\section*{The Haldane mapping and the theta term of the antiferromagnetic chain}

The Heisenberg antiferromagnet on a ring of $N$ sites, with $N$ even and lattice spacing $a$, has the Hamiltonian
\begin{equation}
H=J\sum_{j=1}^{N}\mathbf S_j\cdot\mathbf S_{j+1},\qquad J>0 .
\label{eq:H}
\end{equation}
The spin operators are dimensionless, with $\mathbf S_j^2=S(S+1)$, so $J$ is an energy. We set $\hbar=1$ until Problem 8. Imaginary time $\tau$ runs from $0$ to $\beta=1/(k_BT)$, a dot denotes $\partial_\tau$, and a path with action $\mathcal A$ has the weight $e^{-\mathcal A}$.

\subsection*{Problem 1. The coherent-state action}

For the unit vector $\boldsymbol\Omega=(\sin\vartheta\cos\varphi,\sin\vartheta\sin\varphi,\cos\vartheta)$, define the spin-$S$ coherent state $|\boldsymbol\Omega\rangle$ as the product of $2S$ spin-$\frac12$ states, each equal to
\begin{equation}
\cos\frac{\vartheta}{2}\,|{\uparrow}\rangle+e^{i\varphi}\sin\frac{\vartheta}{2}\,|{\downarrow}\rangle .
\end{equation}
Show that these states resolve the identity, and write the partition function of \eqref{eq:H} as a path integral. Treat the paths as differentiable when the time step goes to zero.

\paragraph{Solution.}
The product is symmetric in its factors and therefore has total spin $S$. Its component along the state with $S^z=S-p$ is
\begin{equation}
\langle S-p|\boldsymbol\Omega\rangle=\binom{2S}{p}^{1/2}\cos^{2S-p}\frac{\vartheta}{2}\,\sin^{p}\frac{\vartheta}{2}\;e^{ip\varphi}.
\end{equation}
In the integral of $|\boldsymbol\Omega\rangle\langle\boldsymbol\Omega|$ over the sphere, the $\varphi$ integration removes the off-diagonal elements. With $u=\sin^2(\vartheta/2)$ a diagonal element is $4\pi\binom{2S}{p}\int_0^1u^p(1-u)^{2S-p}\,du=4\pi/(2S+1)$. Hence
\begin{equation}
\frac{2S+1}{4\pi}\int d^2\Omega\;|\boldsymbol\Omega\rangle\langle\boldsymbol\Omega|=1 .
\label{eq:unity}
\end{equation}
Each spin-$\frac12$ factor contributes $\boldsymbol\Omega/2$ to the mean spin and $i\sin^2(\vartheta/2)\,\dot\varphi$ to the overlap with the time derivative, so
\begin{equation}
\langle\boldsymbol\Omega|\mathbf S|\boldsymbol\Omega\rangle=S\boldsymbol\Omega,\qquad
\langle\boldsymbol\Omega|\partial_\tau|\boldsymbol\Omega\rangle=iS(1-\cos\vartheta)\,\dot\varphi .
\end{equation}
Divide $\beta$ into steps of length $\epsilon$ and insert \eqref{eq:unity} at each step and site in $Z=\mathrm{Tr}\,e^{-\beta H}$. To first order in $\epsilon$, a step contributes $\exp[-\epsilon(\langle\partial_\tau\rangle+\langle H\rangle)]$. Each term of $H$ involves two different sites, so its expectation value factorizes. Thus $Z=\int\mathcal D\boldsymbol\Omega\,e^{-\mathcal A}$ over paths periodic in $\tau$, with
\begin{equation}
\mathcal A=iS\sum_j\omega[\boldsymbol\Omega_j]+JS^2\int_0^\beta d\tau\sum_j\boldsymbol\Omega_j\cdot\boldsymbol\Omega_{j+1},
\label{eq:action}
\end{equation}
\begin{equation}
\omega[\boldsymbol\Omega]=\int_0^\beta d\tau\,(1-\cos\vartheta)\,\dot\varphi .
\label{eq:omega}
\end{equation}
The functional $\omega$ is the oriented solid angle enclosed by the loop $\boldsymbol\Omega(\tau)$, and $iS\omega$ is the Wess--Zumino term of one spin.

\subsection*{Problem 2. Properties of the Wess--Zumino term}

Find the change of $\omega$ under a small deformation of the loop. Show that $\omega$ is needed modulo $4\pi$, and relate $\omega[-\boldsymbol\Omega]$ to $\omega[\boldsymbol\Omega]$.

\paragraph{Solution.}
For a loop that avoids the poles, vary \eqref{eq:omega} and integrate by parts. Periodicity removes the boundary term, leaving $\delta\omega=\int d\tau\,\sin\vartheta\,(\delta\vartheta\,\dot\varphi-\dot\vartheta\,\delta\varphi)$. Since $\boldsymbol\Omega\cdot(\partial_\vartheta\boldsymbol\Omega\times\partial_\varphi\boldsymbol\Omega)=\sin\vartheta$, this is
\begin{equation}
\delta\omega=\int_0^\beta d\tau\;\delta\boldsymbol\Omega\cdot(\dot{\boldsymbol\Omega}\times\boldsymbol\Omega).
\label{eq:var}
\end{equation}
When a loop is moved across a pole, the winding number $w=\int d\tau\,\dot\varphi/2\pi$ changes by one. At the north pole $1-\cos\vartheta$ vanishes and $\omega$ is continuous. At the south pole $1-\cos\vartheta=2$ and $\omega$ jumps by $\pm4\pi$. Because $2S$ is an integer, such a jump leaves $e^{-iS\omega}$ unchanged. We may therefore continue $\omega$ smoothly through the poles by means of \eqref{eq:var}.

Reversal of the vector sends $\vartheta\to\pi-\vartheta$ and $\varphi\to\varphi+\pi$, so
\begin{equation}
\omega[-\boldsymbol\Omega]=\int_0^\beta d\tau\,(1+\cos\vartheta)\,\dot\varphi=-\omega[\boldsymbol\Omega]+4\pi w .
\label{eq:flip}
\end{equation}
The last term drops out of the weight. Antiparallel spins thus carry opposite Wess--Zumino phases.

\subsection*{Problem 3. The sigma model}

Take $S\gg1$ and paths with antiferromagnetic order over many lattice spacings. With $x_j=ja$, write
\begin{equation}
\boldsymbol\Omega_j=(-1)^j\,\mathbf n(x_j)\sqrt{1-\frac{a^2\mathbf m^2(x_j)}{S^2}}+\frac{a}{S}\,\mathbf m(x_j),
\label{eq:split}
\end{equation}
where $\mathbf n^2=1$ and $\mathbf n\cdot\mathbf m=0$. The N\'eel field $\mathbf n$ and the uniform spin density $\mathbf m$ are smooth, and $a|\mathbf m|\ll S$. Count $\mathbf m$, $\partial_x$ and $\partial_\tau$ each as first order. Expand the action to second order and integrate out $\mathbf m$.

\paragraph{Solution.}
The constraints make $\boldsymbol\Omega_j$ a unit vector. They leave four independent components in $\mathbf n$ and $\mathbf m$, which matches the two unit vectors in a cell of two sites.

For the exchange term use $\boldsymbol\Omega_j\cdot\boldsymbol\Omega_{j+1}=-1+\frac12(\boldsymbol\Omega_j+\boldsymbol\Omega_{j+1})^2$. To first order,
\begin{equation}
\boldsymbol\Omega_j+\boldsymbol\Omega_{j+1}=-(-1)^ja\,\partial_x\mathbf n+\frac{2a}{S}\,\mathbf m .
\end{equation}
The cross term in the square alternates in sign and cancels between neighbouring bonds at this order. Replacing $\sum_j$ by $\int dx/a$ gives
\begin{equation}
JS^2\sum_j\boldsymbol\Omega_j\cdot\boldsymbol\Omega_{j+1}=-NJS^2+\int dx\left[\frac{JS^2a}{2}(\partial_x\mathbf n)^2+2Ja\,\mathbf m^2\right].
\label{eq:energy}
\end{equation}
We drop the constant from now on.

In the Wess--Zumino term, apply \eqref{eq:var} to the loop $(-1)^j\mathbf n$ with the deformation $a\mathbf m/S$. The two factors $(-1)^j$ in the vector product cancel. With \eqref{eq:flip} for the undeformed loop,
\begin{equation}
iS\sum_j\omega[\boldsymbol\Omega_j]=\mathcal A_{\rm top}+i\int dx\,d\tau\;\mathbf m\cdot(\dot{\mathbf n}\times\mathbf n),
\end{equation}
\begin{equation}
\mathcal A_{\rm top}=iS\sum_j(-1)^j\,\omega[\mathbf n(x_j)] .
\label{eq:stag}
\end{equation}
The staggered sum \eqref{eq:stag} does not contain $\mathbf m$ and is evaluated in Problem 5.

To leading order in $a\mathbf m/S$ the measure is the invariant measure for $\mathbf n$ times a flat measure for the two components of $\mathbf m$ perpendicular to $\mathbf n$. The vector $\dot{\mathbf n}\times\mathbf n$ lies in this plane, and its square is $\dot{\mathbf n}^2$. Completing the square gives
\begin{equation}
2Ja\,\mathbf m^2+i\,\mathbf m\cdot(\dot{\mathbf n}\times\mathbf n)
=2Ja\left(\mathbf m+\frac{i\,\dot{\mathbf n}\times\mathbf n}{4Ja}\right)^2+\frac{\dot{\mathbf n}^2}{8Ja}.
\label{eq:square}
\end{equation}
The Gaussian integral over $\mathbf m$ yields a factor independent of $\mathbf n$. What remains, besides $\mathcal A_{\rm top}$, is the action of the O(3) nonlinear sigma model,
\begin{equation}
\mathcal A_0=\frac{1}{2g}\int dx\,d\tau\left[\frac1c\,\dot{\mathbf n}^2+c\,(\partial_x\mathbf n)^2\right].
\label{eq:sigma}
\end{equation}
Comparison of coefficients gives $1/(gc)=1/(4Ja)$ and $c/g=JS^2a$. The product and the quotient of these relations yield
\begin{equation}
g=\frac{2}{S},\qquad c=2JSa .
\label{eq:gc}
\end{equation}
Large spin therefore means weak coupling.

\subsection*{Problem 4. A check on the lattice}

Recover $c$ and $g$ from the classical lattice model, by finding its spin-wave frequencies and its response to a uniform field.

\paragraph{Solution.}
In real time $t$ the equation of motion is $\partial_t\mathbf S_j=J(\mathbf S_{j-1}+\mathbf S_{j+1})\times\mathbf S_j$. Linearize about $S_j^z=(-1)^jS$ and set $S_j^+=S_j^x+iS_j^y$:
\begin{equation}
\partial_tS_j^+=-i(-1)^jJS\left(2S_j^++S_{j-1}^++S_{j+1}^+\right).
\end{equation}
A wave $e^{i(kx_j-\varepsilon t)}$ with amplitudes $A$ on even sites and $B$ on odd sites obeys
\begin{equation}
\varepsilon\begin{pmatrix}A\\B\end{pmatrix}
=2JS\begin{pmatrix}1&\cos ka\\-\cos ka&-1\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}.
\end{equation}
The eigenvalues are $\varepsilon=\pm2JS\sin ka$, and their slope at small $k$ has the magnitude $c=2JSa$.

Now add the Zeeman term $-h\sum_jS_j^z$, where $h$ is an energy, and let the N\'eel vector be perpendicular to $z$. If all spins tilt toward $z$ by an angle $\gamma$, the energy per site is $-JS^2\cos2\gamma-hS\sin\gamma$. For $|h|<4JS$ its minimum lies at $S\sin\gamma=h/4J$, so the transverse susceptibility per site is
\begin{equation}
\chi_0=\frac{1}{4J}.
\label{eq:chi0}
\end{equation}
A spin density $\mathbf m$ then costs the energy $a\mathbf m^2/(2\chi_0)$ per unit length, in agreement with \eqref{eq:energy}. By the step \eqref{eq:square}, the coefficient of $\dot{\mathbf n}^2$ is $\chi_0/(2a)$. Equating it to $1/(2gc)$ gives $g=a/(c\chi_0)=2/S$.

\subsection*{Problem 5. The theta term}

Evaluate the staggered sum \eqref{eq:stag} for a smooth field $\mathbf n(x,\tau)$. Show that it is proportional to an integer, give a configuration for which this integer is one, and compare integer with half-odd-integer spin.

\paragraph{Solution.}
Pair each even site with the odd site before it. The two loops of a pair differ by $a\,\partial_x\mathbf n$, so \eqref{eq:var} gives, to leading order,
\begin{equation}
\omega[\mathbf n(x_j)]-\omega[\mathbf n(x_{j-1})]=a\int_0^\beta d\tau\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n).
\end{equation}
There is one pair in each length $2a$, so the sum over pairs becomes $\int dx/(2a)$. The lattice spacing cancels, and
\begin{equation}
\mathcal A_{\rm top}=\frac{iS}{2}\int dx\,d\tau\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n)=i\theta Q,
\end{equation}
where
\begin{equation}
Q=\frac{1}{4\pi}\int dx\,d\tau\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n),\qquad \theta=2\pi S .
\label{eq:Q}
\end{equation}
By \eqref{eq:var}, $4\pi Q$ is the total change of the smoothly continued $\omega[\mathbf n(x)]$ as $x$ goes once around the ring. The final loop coincides with the initial one, so by Problem 2 this change is a multiple of $4\pi$. Hence $Q$ is an integer. It counts how often $\mathbf n$ covers the sphere, and a continuous deformation cannot change it.

For an example, put $y=c\tau$, take the plane $(x,y)$ to be infinite, and let
\begin{equation}
\mathbf n=\frac{(2\lambda x,\,-2\lambda y,\,r^2-\lambda^2)}{r^2+\lambda^2},\qquad r^2=x^2+y^2,
\end{equation}
with a size $\lambda\gg a$. Differentiation gives $\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)=4\lambda^2/(r^2+\lambda^2)^2$, whose integral is $4\pi$, so $Q=1$. The same field has $1-\cos\vartheta=2\lambda^2/(r^2+\lambda^2)$ and $\partial_y\varphi=-x/r^2$, and \eqref{eq:omega} gives
\begin{equation}
\omega(x)=2\pi\left[\frac{x}{\sqrt{x^2+\lambda^2}}-\mathrm{sgn}\,x\right].
\end{equation}
The jump at $x=0$ marks the passage through the south pole. The smooth part rises by $4\pi$ along the chain. The staggered sum collects this rise on every second bond and equals $2\pi$, so that $\mathcal A_{\rm top}=2\pi iS$, as \eqref{eq:Q} requires.

The Haldane mapping is now complete. With $\mu$ summed over $x$ and $y$,
\begin{equation}
\mathcal A=\frac{1}{2g}\int d^2x\,(\partial_\mu\mathbf n)^2+i\theta Q,\qquad g=\frac2S,\quad \theta=2\pi S .
\label{eq:haldane}
\end{equation}
Let $Z_Q$ be the integral of the positive weight $e^{-\mathcal A_0}$ over fields of given $Q$. Then
\begin{equation}
Z=\sum_Qe^{-2\pi iSQ}Z_Q=
\begin{cases}
\sum_QZ_Q, & S\ \text{integer},\\[2pt]
\sum_Q(-1)^QZ_Q, & S\ \text{half-odd-integer}.
\end{cases}
\end{equation}
For integer spin the theta term drops out. For half-odd-integer spin, sectors of even and odd $Q$ enter with opposite signs. Exchanging the two sublattices sends $\mathbf n\to-\mathbf n$ and $Q\to-Q$, which changes neither sum.

\subsection*{Problem 6. The coupling at one loop}

Cut off the wave vectors in the plane $(x,y)$ at $|\mathbf k|=\Lambda$, with $\Lambda$ of order $1/a$. For small $g$, zero temperature and an infinite chain, integrate out the modes with $\Lambda e^{-\ell}<|\mathbf k|<\Lambda$ and find the coupling $g(\ell)$ of the remaining modes.

\paragraph{Solution.}
Invariance under rotations of $\mathbf n$ and rotations of the plane fixes the two-derivative action to have the form \eqref{eq:haldane}. One slowly varying background is therefore enough to determine $g(\ell)$. Choose the uniform twist $\bar{\mathbf n}=(\cos qx,\sin qx,0)$ with $q\ll\Lambda e^{-\ell}$. It has $Q=0$ and the action $q^2/(2g)$ per unit area. Small fluctuations do not change $Q$, so $\theta$ does not enter the calculation.

Describe the fluctuations by an angle $\psi$ in the plane of the twist and an angle $\eta$ out of it:
\begin{equation}
\mathbf n=\bigl(\cos\eta\cos(qx+\psi),\ \cos\eta\sin(qx+\psi),\ \sin\eta\bigr).
\end{equation}
Then
\begin{equation}
(\partial_\mu\mathbf n)^2=(\partial_\mu\eta)^2+\cos^2\eta\left[(q+\partial_x\psi)^2+(\partial_y\psi)^2\right].
\end{equation}
To second order in the fluctuations this equals
\begin{equation}
q^2+2q\,\partial_x\psi+(\partial_\mu\psi)^2+(\partial_\mu\eta)^2-q^2\eta^2 .
\end{equation}
The linear term integrates to zero. The one-loop approximation keeps the Gaussian integral over $\psi$ and $\eta$. The factor $\cos\eta$ in the measure carries no $1/g$ and enters at the next order.

The $\psi$ integral does not depend on $q$. Each mode of $\eta$ has the kernel $(k^2-q^2)/g$, which is positive in the shell. Relative to $q=0$, the effective action per unit area is
\begin{equation}
\frac{q^2}{2g}+\frac12\int_{\rm shell}\frac{d^2k}{(2\pi)^2}\ln\left(1-\frac{q^2}{k^2}\right)
=\frac{q^2}{2}\left(\frac1g-\frac{\ell}{2\pi}\right)+O(q^4),
\end{equation}
where we used $\int_{\rm shell}d^2k/(2\pi k)^2=\ell/2\pi$. Identifying the term in $q^2$ with $q^2/[2g(\ell)]$ for a thin shell, and repeating the step, gives
\begin{equation}
\frac{dg}{d\ell}=\frac{g^2}{2\pi},\qquad \frac{1}{g(\ell)}=\frac S2-\frac{\ell}{2\pi}.
\label{eq:flow}
\end{equation}
The out-of-plane fluctuations lower the cost of a twist, and the coupling grows with length. Equation \eqref{eq:flow} was derived for small $g(\ell)$. Continued beyond that range, its solution for $1/g(\ell)$ reaches zero at $\ell=\pi S$, which defines the length $e^{\pi S}/\Lambda$.

\subsection*{Problem 7. The gap for integer spin}

Let $S$ be an integer. Take as a premise that the sigma model without theta term has a nonzero gap $\Delta\ll c\Lambda$ above its ground state. Find the dependence of $\Delta$ on $S$ at one loop, with $\Lambda a$ independent of $S$. How would a term $bg^3$ in the flow equation change the result?

\paragraph{Solution.}
The energy scale of the cut-off model is $c\Lambda$, so $\Delta=c\Lambda f(g)$ with a dimensionless function $f$. Integrating out a shell replaces $\Lambda$ by $\Lambda e^{-\ell}$ and $g$ by $g(\ell)$, while the low-energy spectrum stays the same. The condition $d\Delta/d\ell=0$ reads
\begin{equation}
\frac{d\ln f}{dg}=\left(\frac{dg}{d\ell}\right)^{-1}=\frac{2\pi}{g^2}.
\end{equation}
Its solution is $f=Ce^{-2\pi/g}$, where the constant $C$ is not determined by the flow. Inserting \eqref{eq:gc} gives
\begin{equation}
\Delta=Cc\Lambda\,e^{-2\pi/g}=2\kappa JS\,e^{-\pi S},\qquad \kappa=C\Lambda a .
\label{eq:gap}
\end{equation}
All derivatives of $e^{-2\pi/g}$ vanish as $g\to0^+$, so the gap does not appear at any finite order of an expansion in $1/S$. This reconciles \eqref{eq:gap} with the gapless spin waves of Problem 4.

With the added term $bg^3$,
\begin{equation}
\frac{d\ln f}{dg}=\frac{2\pi}{g^2}-\frac{4\pi^2b}{g}+O(1),
\end{equation}
so $f$ acquires the factor $g^{-4\pi^2b}$. The power of $S$ in front of the exponential changes, and the exponent does not:
\begin{equation}
\ln\frac{\Delta}{J}=-\pi S+O(\ln S).
\end{equation}

\subsection*{Problem 8. A spin-1 chain compound above its ordering temperature}

As a model for a chain compound such as CsNiCl$_3$ above its ordering temperature, take independent chains \eqref{eq:H} with $S=1$, without anisotropy or coupling between chains. Assume $J/k_B=$ 30 K, $a=$ 0.3 nm and $\kappa=$ 4. As part of the model, use the large-$S$ results \eqref{eq:gc} and \eqref{eq:gap} at $S=1$, and treat the quanta of the three components of $\mathbf n$ as free bosons with gap $\Delta$ and $S^z=0,\pm1$. The numbers that follow belong to this model and are not data for the compound.

(a) Find $g$, $\theta$, $c$, $\Delta$ and the ground-state correlation length $\xi$.

(b) Find the density of thermal excitations and the uniform susceptibility at 5 K, 6 K and 7 K.

\paragraph{Solution.}
(a) For $S=1$ we have $g=2$ and $\theta=2\pi$. All topological sectors add with the same sign, and Problem 7 applies. With $\hbar$ restored, the velocity is $c=2Ja/\hbar=$ 2.36 km/s. The gap is $\Delta=2\kappa e^{-\pi}J=$ 0.346 $J$, which is 0.894 meV, or $\Delta/k_B=$ 10.4 K.

Rotational invariance in the Euclidean plane becomes Lorentz invariance with velocity $c$ in real time. The bosons therefore have the dispersion
\begin{equation}
\varepsilon_k=\sqrt{\Delta^2+\hbar^2c^2k^2},
\end{equation}
where, because of the factor $(-1)^j$ in \eqref{eq:split}, $k$ is measured from the lattice wave vector $\pi/a$. In the ground state of a free field each mode has a mean square amplitude proportional to $1/\varepsilon_k$. Hence
\begin{equation}
\langle\mathbf n(x)\cdot\mathbf n(0)\rangle\propto\int_{-\infty}^{\infty}\frac{dk\;e^{ikx}}{\sqrt{k^2+\xi^{-2}}}=2K_0\!\left(\frac{|x|}{\xi}\right),
\qquad \xi=\frac{\hbar c}{\Delta}=\frac{a\,e^{\pi S}}{\kappa}.
\end{equation}
The modified Bessel functions $K_0(z)$ and $K_1(z)$ both behave as $\sqrt{\pi/2z}\,e^{-z}$ at large $z$. The staggered spin correlation thus decays exponentially over the length $\xi=$ 5.79 $a$, or 1.74 nm. The gap is proportional to the assumed $\kappa$ and the length is inversely proportional to it, while the product $\Delta\,\xi=2JSa$ is independent of $\kappa$.

(b) Put $z=\Delta/(k_BT)$ and expand the Bose function as $n_B(\varepsilon)=\sum_{p\ge1}e^{-p\varepsilon/k_BT}$. The substitution $k\xi=\sinh s$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{-p\varepsilon_k/k_BT}
=\frac{1}{2\pi\xi}\int_{-\infty}^{\infty}ds\,\cosh s\;e^{-pz\cosh s}=\frac{K_1(pz)}{\pi\xi}.
\end{equation}
The number $\nu$ of bosons per unit length, summed over the three species, is then given by
\begin{equation}
\nu\xi=\frac{3}{\pi}\sum_{p=1}^{\infty}K_1(pz).
\label{eq:density}
\end{equation}
The Zeeman term of Problem 4 shifts the energies to $\varepsilon_k-hS^z$. For $|h|<\Delta$ the magnetization per site is
\begin{equation}
M=a\int_{-\infty}^{\infty}\frac{dk}{2\pi}\left[n_B(\varepsilon_k-h)-n_B(\varepsilon_k+h)\right].
\end{equation}
Differentiation at $h=0$ multiplies the term $p$ of the series by $2p/(k_BT)$. Using $a/(\xi k_BT)=z/(2JS)$, we obtain the susceptibility $\chi=\partial M/\partial h$ in units of the classical value \eqref{eq:chi0}:
\begin{equation}
\frac{\chi}{\chi_0}=\frac{4z}{\pi S}\sum_{p=1}^{\infty}p\,K_1(pz).
\label{eq:chi}
\end{equation}
For $S=1$ and the assumed parameters, \eqref{eq:density} and \eqref{eq:chi} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $z$ & $\nu\xi$ & $\chi/\chi_0$\\
\hline
5 & 2.07 & 0.132 & 0.401\\
6 & 1.73 & 0.218 & 0.573\\
7 & 1.48 & 0.321 & 0.753\\
\hline
\end{tabular}
\end{center}

At all three temperatures $k_BT<\Delta$, and the mean distance $1/\nu$ between excitations exceeds $2\xi$. The susceptibility lies below $\chi_0$ and falls on cooling. For $z\gg1$ the term $p=1$ dominates \eqref{eq:chi}, and the susceptibility of the independent spin-1 chains becomes
\begin{equation}
\chi\simeq\frac1J\sqrt{\frac{\Delta}{2\pi k_BT}}\;e^{-\Delta/k_BT},\qquad \Delta=2\kappa J\,e^{-\pi}.
\end{equation}
Its activation energy is the gap \eqref{eq:gap}, equal to 0.894 meV in this model.

The step from \eqref{eq:chi} to the activated form holds only for $k_BT\ll\Delta$, as the plot of both against temperature shows for $S=1$, $J/k_B=$ 30 K and $\kappa=$ 4, so that $\Delta/k_B=$ 10.4 K. On cooling, both curves fall exponentially toward zero, far below the classical value $\chi_0$. At the three temperatures of the table, marked by points, $z$ is not large and the activated form underestimates the free-boson result.

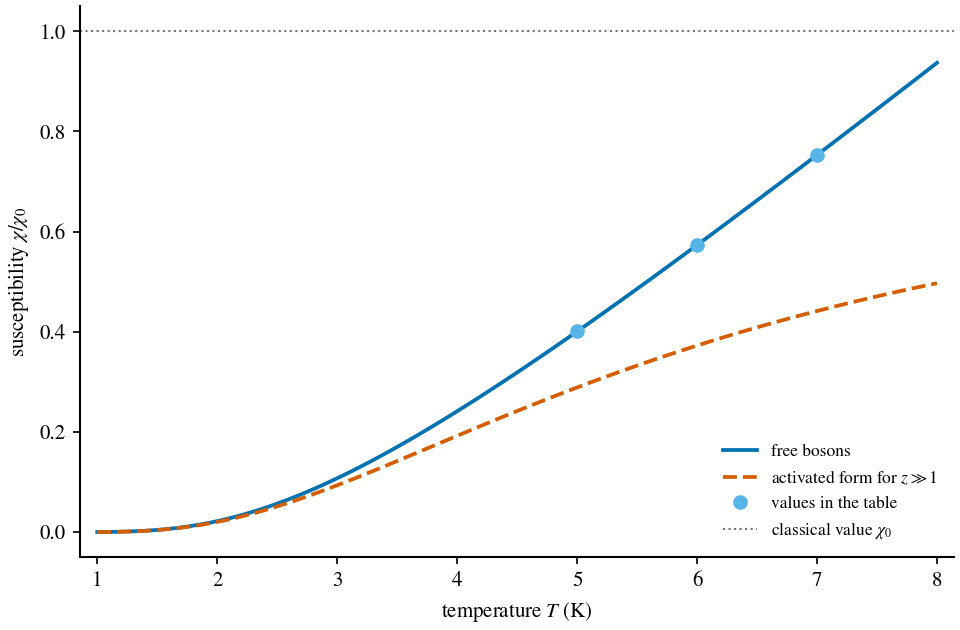

